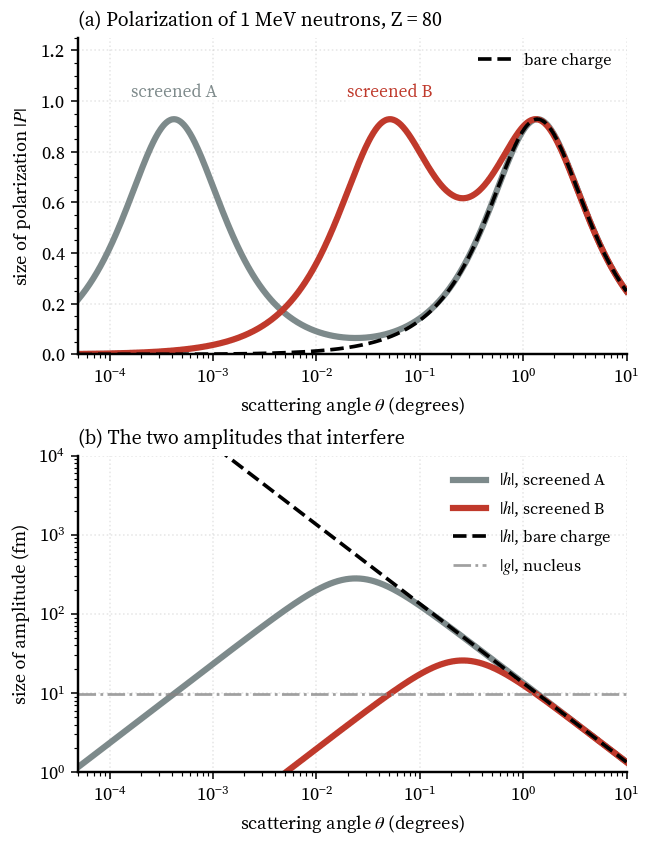

**Examiner:** The moment of a neutron scatters from a nuclear charge with amplitude $h$, the nucleus itself with constant $g$. Electrons screen the charge as $e^{-\kappa r}/r$. Find the screening length $1/\kappa$ for the red curve.

**Student:** I'd start from the dip between its two peaks in (a). Polarization needs interference, so there $h$ must have become too weak.

**Examiner:** Go straight down from that dip into (b).

**Student:** The red curve is at its summit! So $h$ is too strong: it outweighs $g$. The peaks sit where the two amplitudes are equal.

**Examiner:** And what fixes the summit?

**Student:** To first order, at small angles, $|h|\propto Q/(Q^2+\kappa^2)$, with momentum transfer $Q\approx k\theta$. That is largest at $Q=\kappa$. I read the dip at about $0.26^\circ$, or $0.0045$ rad. With $k=0.22\ \text{fm}^{-1}$, $\kappa\approx0.00099\ \text{fm}^{-1}$, so $1/\kappa\approx1000$ fm.

**Examiner:** Could that be a neutral atom with $Z=80$?

**Student:** The grey dip lies roughly a decade further left, so its screening length is roughly ten times longer.

**Examiner:** Grey uses the Thomas–Fermi length, in this rough exponential model. Red is a hypothetical, tighter cloud.

**Student:** Then tighter screening draws the peaks together, and the valley between them fills.